A quadrature rule replaces the average over a sphere by a weighted sum over $N$ directions. It has degree $L$ if it is exact for every spherical harmonic with $l \le L$, of which there are $(L+1)^2$. The figure shows the cost per harmonic for odd $L$, with the degrees of the Lebedev grids (octahedral symmetry) checked numerically. What happens if we ask for one degree less, so that every target is even?

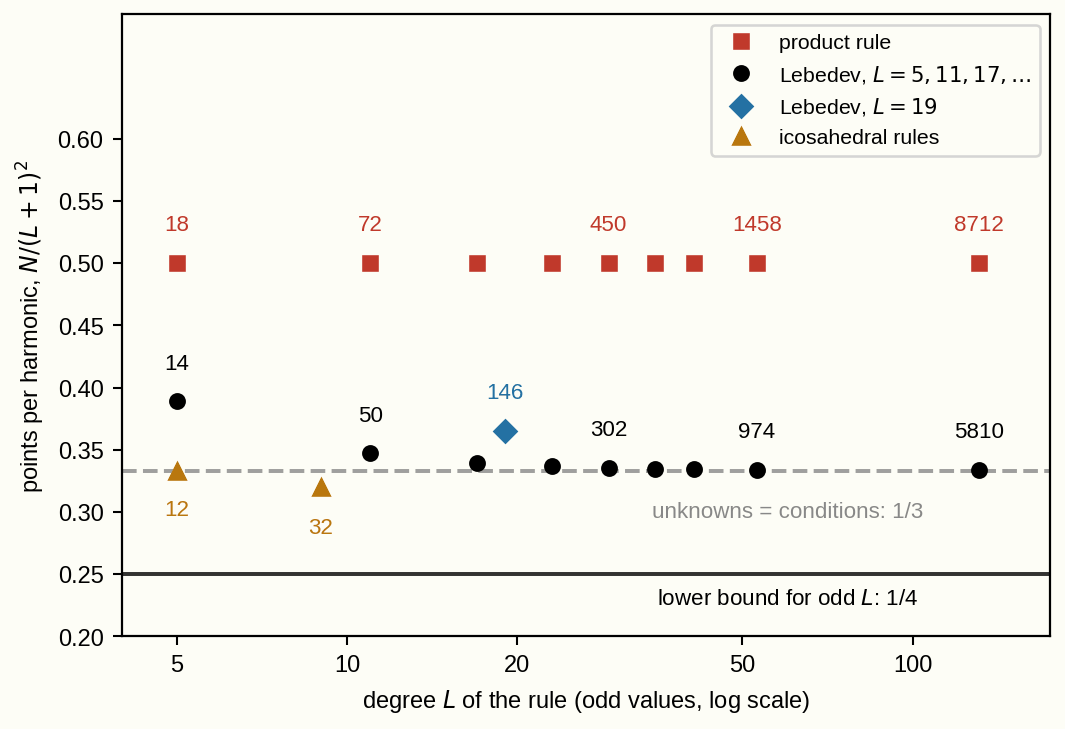

**Prediction.** Every marker moves one unit left and *up*, the black ones further than the red, and the solid line turns into a curve that crosses the dashed one.

Start with the leftmost column. The Lebedev grid there is unchanged under $\mathbf n \to -\mathbf n$, so all odd harmonics cancel without any effort. Giving up $l=5$ therefore saves it nothing: the family's smallest grid for $L=4$ is still the one labelled in black. Its points are now shared among 25 harmonics instead of 36, so its height is multiplied by $36/25 = 1.44$. Read the black height at $L=5$ and apply the factor: the marker should land near 0.56.

The product rule does save something. It needs $L+1$ azimuths on each ring, so its three rings of six become three rings of five. Its height grows only by $6/5$, to 0.60. The wide step between red and black in that column shrinks to 0.04, a single point in fifteen.

For a column now at odd $L$, the general factors are

$$\text{black: } \left(\frac{L+1}{L}\right)^2, \qquad \text{red: } \frac{L+1}{L}.$$

Both tend to 1. At the right edge the black marker rises by only about 0.005, less than its own height, and Lebedev's saving of one third survives.

The two lines respond differently. The dashed line equates three unknowns per point (two angles and a weight) with one condition per harmonic, which gives 1/3 for either parity. The solid line comes from squaring a polynomial of degree at most $L/2$, rounded down. Rounding gives 2 for both $L=5$ and $L=4$, so the minimum number of points stays the same and the bound rises by the black factor. At $L=4$ it reaches $0.25 \times 1.44 = 0.36$, above the dashed line. By $L=6$ it is $16/49 \approx 0.327$, just below the line, and it then falls towards 1/4. Follow the curve the other way, past the left edge to $L=2$, and it climbs to $4/9$. There the parameter count is satisfied by three points, but the bound demands four: matching unknowns to conditions does not guarantee a rule.

The orange triangles are also inversion-symmetric, so they take the black factor. Try it on the right-hand one, moving from $L=9$ to $L=8$: on which side of the dashed line does it end up?